# Exchange symmetry and counting of two-particle spin states

Exchanging two identical particles swaps both their positions and their spins. The symmetrisation postulate fixes the effect of the two swaps together, so the behaviour of a spin state under exchange determines the symmetry of the space function that accompanies it.

## 1. Premises and conventions

**Premise 1: one particle.** The particles are nonrelativistic and move in three dimensions. The state space of each is the tensor product of an orbital space, made of functions of the position $\mathbf r$, and a spin space of dimension

$$d=2s+1,$$

where $2s$ is a non-negative integer. Angular momenta are measured in units of $\hbar$. The spin space has an orthonormal basis $|m\rangle$ with $m=-s,-s+1,\dots,s$, on which

$$\hat s_z|m\rangle=m|m\rangle,\qquad \hat s_\pm|m\rangle=\sqrt{(s\mp m)(s\pm m+1)}\,|m\pm1\rangle. \tag{1}$$

Here $\hat s_\pm=\hat s_x\pm i\hat s_y$. Taking the positive root is the Condon–Shortley phase convention, which we adopt for both particles.

**Premise 2: multiplets.** We use the standard theorem that a finite-dimensional space carrying an angular momentum $\hat{\mathbf S}$ splits into orthogonal multiplets. A multiplet of spin $S$ consists of $2S+1$ states $|S,M\rangle$, with $M=-S,\dots,S$, on which $\hat{\mathbf S}^2$ has the eigenvalue $S(S+1)$ and $\hat S_z$ the eigenvalue $M$. Its top state $|S,S\rangle$ is annihilated by $\hat S_+$. The other states follow from the top state by repeated application of $\hat S_-$ and normalisation.

**Premise 3: symmetrisation.** Let $\hat P$ exchange all the variables of two identical particles. By the symmetrisation postulate and the spin–statistics theorem, an allowed state $\Psi$ obeys

$$\hat P\Psi=(-1)^{2s}\Psi. \tag{2}$$

The sign is plus for integer $s$ (bosons) and minus for half-integer $s$ (fermions).

We write the product spin states as $|m_1,m_2\rangle$, with the first entry belonging to particle 1. They form an orthonormal basis of $d^2$ states. Capital letters, as in $|S,M\rangle$, label the coupled states of the total spin $\hat{\mathbf S}=\hat{\mathbf s}_1+\hat{\mathbf s}_2$.

## 2. The spin exchange operator

Define an operator that swaps the spins and leaves the positions alone:

$$\hat P_\sigma|m_1,m_2\rangle=|m_2,m_1\rangle. \tag{3}$$

> **Predict.** Apply the swap twice. Which eigenvalues can $\hat P_\sigma$ have?

Two swaps restore every basis state, so $\hat P_\sigma^2=1$. The operator permutes an orthonormal basis and is therefore unitary. A unitary operator that is its own inverse is Hermitian, so it has a complete set of eigenstates, and each eigenvalue has square 1. We call a spin state *symmetric* if the eigenvalue is $+1$ and *antisymmetric* if it is $-1$.

> **Predict.** Can the swap change the total spin of a state, or its projection?

Let $A$ and $B$ be one-particle spin operators. Swapping a product state, applying $A$ to the first factor and $B$ to the second, and swapping back amounts to applying $B$ to the first factor and $A$ to the second:

$$\hat P_\sigma(A\otimes B)\hat P_\sigma=B\otimes A.$$

Choose a spin component for $A$ and the identity for $B$. The swap then turns $\hat{\mathbf s}_1$ into $\hat{\mathbf s}_2$ and vice versa, which leaves their sum unchanged. Hence

$$[\hat P_\sigma,\hat S_z]=[\hat P_\sigma,\hat S_\pm]=[\hat P_\sigma,\hat{\mathbf S}^2]=0. \tag{4}$$

The swap preserves both $S$ and $M$.

## 3. Each total spin occurs once

The product state $|m_1,m_2\rangle$ has $M=m_1+m_2$. Each of $m_1$ and $m_2$ differs from $s$ by an integer, and $2s$ is an integer, so $M$ is an integer. The total spin $S$ is therefore an integer for bosons and fermions alike.

> **Predict.** How many product states have a given $M\ge0$? How does that number change when $M$ rises by one?

For $0\le M\le 2s$, the requirement that both $m_1$ and $m_2=M-m_1$ lie between $-s$ and $s$ lets $m_1$ run from $M-s$ to $s$. The number of states is

$$g(M)=2s+1-M,$$

and there are none with $M>2s$. By Premise 2, each multiplet with $S\ge M$ supplies one of these states, and a multiplet with $S<M$ supplies none. The number of multiplets of spin $S$ is thus $g(S)-g(S+1)=1$ for $0\le S\le 2s$. The total spins are

$$S=0,1,\dots,2s,\qquad\text{each occurring once.} \tag{5}$$

> **Predict.** Use (4) and (5) to decide whether $|S,M\rangle$ is an eigenstate of the swap. Can its eigenvalue depend on $M$?

By (4), the state $\hat P_\sigma|S,M\rangle$ has the same $S$ and $M$ as $|S,M\rangle$. By (5), the states with these quantum numbers form a one-dimensional space. The swapped state is therefore a multiple of the original one.

Call the eigenvalue of the top state $\lambda_S$. Since the swap commutes with the lowering operator,

$$\hat P_\sigma\hat S_-^{\,j}|S,S\rangle=\hat S_-^{\,j}\hat P_\sigma|S,S\rangle=\lambda_S\,\hat S_-^{\,j}|S,S\rangle$$

for $j=0,1,\dots,2S$. All members of the multiplet share the eigenvalue $\lambda_S$, and it suffices to find it for the top state.

## 4. The sign of each multiplet

The top state of the multiplet $S=2s$ has $m_1=m_2=s$. The swap leaves it unchanged, so $\lambda_{2s}=+1$.

> **Predict.** For $s\ge\tfrac12$ there are two states with $M=2s-1$. One belongs to the multiplet $S=2s$. What is the symmetry of the other?

Lowering the state with $m_1=m_2=s$ by means of (1) gives a multiple of $|s,s-1\rangle+|s-1,s\rangle$. The top state of the multiplet $S=2s-1$ must be orthogonal to this sum, so it is proportional to

$$|s,s-1\rangle-|s-1,s\rangle.$$

It is antisymmetric: $\lambda_{2s-1}=-1$.

To treat a general $S$, count steps down from the largest projection. Define

$$n=2s-S,\qquad u_{k,l}=|s-k,\,s-l\rangle,\qquad b_k=\sqrt{k(2s+1-k)}.$$

The integer $n$ lies between 0 and $2s$. The number $b_k$ is the raising coefficient of (1) at $m=s-k$. It vanishes for $k=0$ and is positive for $1\le k\le 2s$. Since $\hat S_+=\hat s_{1+}+\hat s_{2+}$,

$$\hat S_+u_{k,l}=b_k\,u_{k-1,l}+b_l\,u_{k,l-1}, \tag{6}$$

where a term with a negative index is absent because $b_0=0$. The state $u_{k,l}$ has $M=2s-k-l$, so the top state of spin $S$ is built from the states with $k+l=n$:

$$|S,S\rangle=\sum_{k=0}^{n}c_k\,u_{k,n-k}. \tag{7}$$

> **Predict.** Impose $\hat S_+|S,S\rangle=0$. How many terms of (7) feed a given state $u_{k,n-1-k}$, and what follows for the signs of neighbouring coefficients?

Two terms feed it: $u_{k+1,n-1-k}$ through the raising of particle 1, and $u_{k,n-k}$ through the raising of particle 2. Collecting them with (6) gives

$$\hat S_+|S,S\rangle=\sum_{k=0}^{n-1}\left(c_{k+1}b_{k+1}+c_k\,b_{n-k}\right)u_{k,n-1-k}=0.$$

The states in this sum are orthonormal, so each bracket vanishes:

$$c_{k+1}=-\frac{b_{n-k}}{b_{k+1}}\,c_k,\qquad k=0,\dots,n-1. \tag{8}$$

Both indices $n-k$ and $k+1$ lie between 1 and $2s$, so the ratio of the $b$'s is positive. With $c_0$ chosen real and positive, the coefficients alternate in sign.

To solve the recursion, put $B_k=b_1b_2\cdots b_k$ and $B_0=1$. Applying (8) $k$ times gives

$$c_k=(-1)^k\,\frac{b_nb_{n-1}\cdots b_{n-k+1}}{b_1b_2\cdots b_k}\,c_0=(-1)^k\,\frac{B_n}{B_kB_{n-k}}\,c_0. \tag{9}$$

> **Predict.** The swap turns $u_{k,n-k}$ into $u_{n-k,k}$, so it reverses the list of coefficients. What does replacing $k$ by $n-k$ do to (9)?

The denominator $B_kB_{n-k}$ is unchanged. The sign becomes $(-1)^{n-k}=(-1)^n(-1)^k$. Therefore $c_{n-k}=(-1)^nc_k$, and renaming the summation index gives

$$\hat P_\sigma|S,S\rangle=\sum_{k=0}^{n}c_k\,u_{n-k,k}=\sum_{k=0}^{n}c_{n-k}\,u_{k,n-k}=(-1)^n|S,S\rangle.$$

Section 3 extends this eigenvalue to the whole multiplet. With $n=2s-S$,

$$\boxed{\hat P_\sigma|S,M\rangle=(-1)^{2s-S}\,|S,M\rangle.} \tag{10}$$

The constant $c_0$ has dropped out, so the result is independent of the normalisation and overall phase of the multiplet. The largest total spin is symmetric, and the symmetry alternates as $S$ falls in steps of one. In particular, the state $S=0$ is symmetric for integer $s$ and antisymmetric for half-integer $s$.

Taking the scalar product of (10) with a product state gives the same result for the Clebsch–Gordan coefficients:

$$\langle m_2,m_1|S,M\rangle=(-1)^{2s-S}\langle m_1,m_2|S,M\rangle.$$

## 5. Counting the two kinds of state

Let $N_+$ and $N_-$ be the numbers of independent symmetric and antisymmetric spin states.

> **Predict.** Are the two numbers equal? Sort the product states into those with $m_1=m_2$ and those with $m_1\ne m_2$ before you answer.

The $d$ states $|m,m\rangle$ are symmetric. The remaining $d(d-1)$ product states form $d(d-1)/2$ pairs whose members the swap interchanges. Each pair yields the two combinations

$$\frac{|m_1,m_2\rangle\pm|m_2,m_1\rangle}{\sqrt2},\qquad m_1>m_2,$$

one symmetric and one antisymmetric. Together with the states $|m,m\rangle$ they make an orthonormal basis of eigenstates. Hence $N_-=d(d-1)/2$ and $N_+=N_-+d=d(d+1)/2$. Inserting $d=2s+1$,

$$\boxed{N_+=(s+1)(2s+1),\qquad N_-=s(2s+1).} \tag{11}$$

> **Predict.** The dimension of an eigenspace is independent of the basis used to count it. Which sums over $S$ must equal $N_++N_-$ and $N_+-N_-$?

Each multiplet holds $2S+1$ states. Writing $2S+1=(S+1)^2-S^2$ makes the total telescope:

$$N_++N_-=\sum_{S=0}^{2s}(2S+1)=(2s+1)^2.$$

The difference is the trace of $\hat P_\sigma$, in which each multiplet is weighted by its sign (10). Define $t_S=(-1)^{2s-S}(S+1)$. Then $t_S-t_{S-1}=(-1)^{2s-S}(2S+1)$ and $t_{-1}=0$, so this sum telescopes too:

$$N_+-N_-=\sum_{S=0}^{2s}(-1)^{2s-S}(2S+1)=t_{2s}-t_{-1}=2s+1.$$

Half the sum and half the difference of these two equations reproduce (11). The count by multiplets agrees with the count by product states, which made no use of (10).

## 6. The accompanying space function

Equations (10) and (11) rest on Premises 1 and 2. We now add Premise 3. The coupled states are a basis of the spin space, so any two-particle state can be expanded as

$$\Psi=\sum_{S,M}\psi_{SM}(\mathbf r_1,\mathbf r_2)\,|S,M\rangle.$$

The full exchange $\hat P$ swaps the arguments of each space function and applies $\hat P_\sigma$ to the spins.

> **Predict.** Combine (2) with (10). Does the space symmetry that belongs to a given $S$ differ between bosons and fermions?

By (10),

$$\hat P\Psi=\sum_{S,M}(-1)^{2s-S}\,\psi_{SM}(\mathbf r_2,\mathbf r_1)\,|S,M\rangle.$$

By (2), this equals $(-1)^{2s}\Psi$. The coupled states are independent, so we may compare coefficients. The factor $(-1)^{2s}$ cancels, and $(-1)^{-S}=(-1)^S$ because $S$ is an integer. What remains is

$$\boxed{\psi_{SM}(\mathbf r_2,\mathbf r_1)=(-1)^S\,\psi_{SM}(\mathbf r_1,\mathbf r_2).} \tag{12}$$

Even $S$ goes with a symmetric space function and odd $S$ with an antisymmetric one, for bosons and fermions alike. The two kinds of particle differ in the count: the even-$S$ states number $N_+$ for bosons and $N_-$ for fermions. No Hamiltonian has entered, so (12) holds for any interaction between particles that satisfy the three premises.

Setting $\mathbf r_1=\mathbf r_2=\mathbf r$ in (12) gives $\psi_{SM}(\mathbf r,\mathbf r)=0$ for odd $S$. The probability density of such a component vanishes where the two positions coincide.

## 7. Spin one-half

> **Predict.** Evaluate (10), (11) and (12) for $s=\tfrac12$. Which multiplet can have both particles in the same orbital?

Equation (11) gives $N_+=3$ and $N_-=1$. Write $\uparrow$ and $\downarrow$ for $m=\pm\tfrac12$. Lowering the top state of $S=1$ produces the **triplet**,

$$|{\uparrow\uparrow}\rangle,\qquad \frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad |{\downarrow\downarrow}\rangle,$$

with $M=1,0,-1$. For $S=0$ we have $n=1$, and (9) gives $c_1=-c_0$. This is the **singlet**,

$$\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

The triplet is symmetric in spin and, by (12), goes with an antisymmetric space function. The singlet is antisymmetric in spin and goes with a symmetric space function. A doubly occupied orbital $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$ is symmetric, so it requires the singlet.

## 8. From counts to probabilities

For this section take $s$ to be half-integer. Let the particles be noninteracting, each governed by the same spin-independent Hamiltonian with a complete orthonormal set of orbitals $\varphi_a$ and discrete energies $E_a$.

> **Predict.** How many two-particle states have both particles in one given orbital? How many have one particle in each of two given orbitals?

A doubly occupied orbital is symmetric and takes the $N_-$ antisymmetric spin states. Two different orbitals allow both space symmetries,

$$\psi_\pm=\frac{\varphi_a(\mathbf r_1)\varphi_b(\mathbf r_2)\pm\varphi_b(\mathbf r_1)\varphi_a(\mathbf r_2)}{\sqrt2},\qquad a<b.$$

The function $\psi_+$ takes $N_-$ spin states and $\psi_-$ takes $N_+$, which makes $d^2$ states in all.

Now let the pair be in canonical equilibrium at temperature $T$ with a reservoir that can change both its orbital and its spin state. Put $\beta=1/(k_BT)$ and suppose that the one-particle orbital partition function $z(\beta)=\sum_ae^{-\beta E_a}$ is finite.

> **Predict.** Is the probability of a symmetric spin state equal to its share $N_+/d^2$ of the spin space?

The partition function $Z_+$ of the symmetric space functions sums $e^{-\beta(E_a+E_b)}$ over $a\le b$. The partition function $Z_-$ of the antisymmetric ones sums it over $a<b$. The square $z(\beta)^2$ contains each term with $a<b$ twice and each term with $a=b$ once, and the latter add up to $z(2\beta)$. Therefore

$$Z_\pm=\tfrac12z(\beta)^2(1\pm\eta),\qquad \eta=\frac{z(2\beta)}{z(\beta)^2},$$

with $0<\eta\le1$. Attaching the spin states according to (12) and counting them with (11) gives the full partition function

$$Z=N_-Z_++N_+Z_-=\tfrac12z(\beta)^2\,d\,(d-\eta).$$

The probability of a symmetric spin state, which for half-integer $s$ means odd $S$, is

$$w=\frac{N_+Z_-}{Z}=\frac{(d+1)(1-\eta)}{2(d-\eta)}. \tag{13}$$

Since $d>1$ and $\eta>0$, we have $d(1-\eta)<d-\eta$. It follows that $w$ is smaller than $(d+1)/(2d)=N_+/d^2$, and that it approaches this share as $\eta\to0$.

## 9. Two potassium-40 atoms in one lattice site

Take two $^{40}$K atoms in the hyperfine manifold $f=9/2$, held in one site of an optical lattice. We treat each atom as a single particle confined to this manifold, so $f$ plays the part of $s$ and the total angular momentum $F$ of the two internal states plays the part of $S$. By Premise 3 the atoms are fermions.

We model the site as an isolated isotropic harmonic well, the same for every sublevel, with an assumed frequency $\nu$ of 30 kHz. In the model the atoms do not interact, no field splits the sublevels, and the pair is in the equilibrium of Section 8 at a temperature of 5.0 × 10⁻⁷ K.

> **Predict.** Which values of $F$ are allowed when both atoms occupy the lowest orbital, and how many states do they contain?

Each atom has 10 sublevels, so the pair has 100 spin states, with $F=0,1,\dots,9$. The exchange eigenvalue (10) is $(-1)^{9-F}$, which sorts the multiplets as follows.

| Spin symmetry | $F$ | Multiplet sizes $2F+1$ | Total from (11) | Space function |
|---|---|---|---|---|
| symmetric | 9, 7, 5, 3, 1 | 19, 15, 11, 7, 3 | 55 | antisymmetric |
| antisymmetric | 8, 6, 4, 2, 0 | 17, 13, 9, 5, 1 | 45 | symmetric |

The orbital energies of the well are $h\nu(n_x+n_y+n_z+\tfrac32)$, with non-negative integers $n_x,n_y,n_z$. The lowest level of the pair, at $3h\nu$, has both atoms in the lowest orbital and consists of the 45 states of even $F$. The next level, at $4h\nu$, has one atom in any of three excited orbitals. It holds 300 states, of which 165 have odd $F$ and 135 have even $F$.

> **Predict.** Odd $F$ costs at least one quantum $h\nu$. What happens to its probability as $T\to0$?

Put $x=h\nu/(k_BT)$. Each Cartesian direction contributes the geometric series $\sum_{j\ge0}e^{-x(j+1/2)}=1/[2\sinh(x/2)]$ to $z$. With $\sinh x=2\sinh(x/2)\cosh(x/2)$,

$$\eta=\frac{[2\sinh(x/2)]^6}{[2\sinh x]^3}=\tanh^3\frac x2.$$

As $T\to0$, $\eta$ tends to 1 and (13) gives $w\to0$.

At the stated temperature, $x$ is 2.88 and $\eta$ is 0.714. Equation (13) then gives a probability of 0.170 for odd $F$, compared with the share 0.55 that these states have in the spin space. With the remaining probability, 0.830, the model pair has even $F$, an antisymmetric spin state and a symmetric space function.

The temperature $T$ sets how closely $w$ approaches the share $N_+/d^2$, as the plot of (13) at fixed $\nu$ = 30 kHz shows for $f=9/2$ and for a spin-one-half pair in the same well. For $k_BT\ll h\nu$ both atoms occupy the lowest orbital, which excludes the symmetric spin states, and both curves fall to zero. Once $k_BT$ exceeds $h\nu$, double occupation of an orbital becomes rare, and the curves level off just below their shares, 0.55 for odd $F$ and $3/4$ for the triplet.

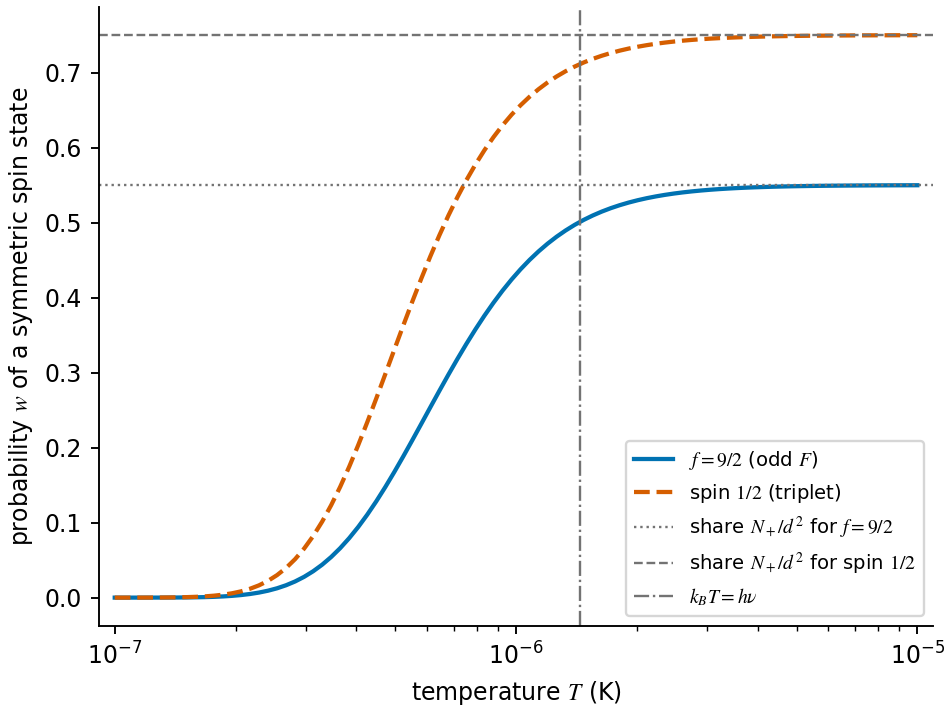

